# A height that is also a slope

The two electrons in H₂ can have parallel spins (triplet) or opposite spins (singlet). Part of the energy gap between these states comes from exchange, a quantum correction to electron repulsion. It can be computed exactly from the orbitals or estimated from the electron density, here by a recipe called PBE.

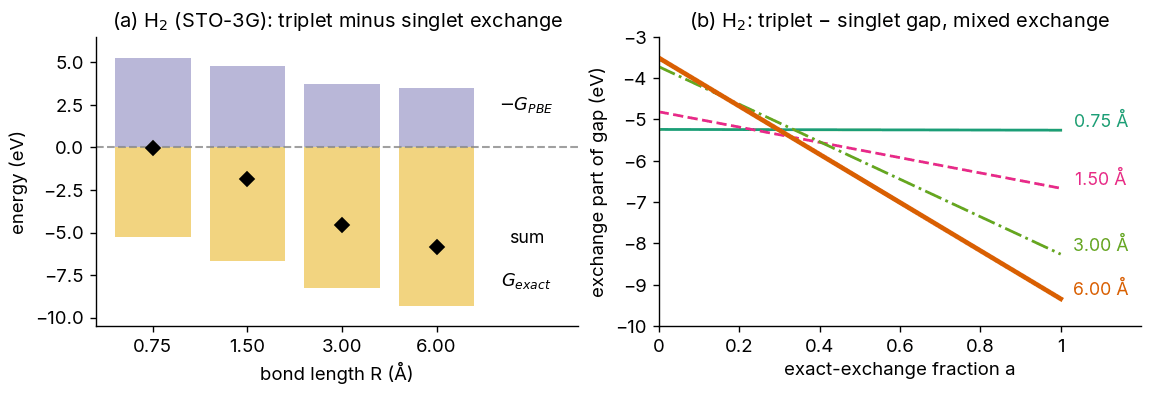

On the right, each line blends the two, from pure PBE at $a=0$ to fully exact at $a=1$. For atoms 6 Å apart, the thick orange line runs from about −3.5 to −9.3 eV, a slope of −5.8 eV per unit $a$. Now find the 6.00 Å diamond on the left: its height is that slope. It adds the exact value (yellow) to the PBE value with its sign flipped (blue). Which line, then, belongs to the diamond on the dashed zero line?

At 6 Å, real singlet and triplet energies are practically equal. This simple model, with one basis function per atom, puts both singlet electrons in one orbital spread over both atoms. Half the time they crowd onto the same atom, so the singlet's energy is too high. Moving right along the orange line, towards "exact", makes that false gap larger.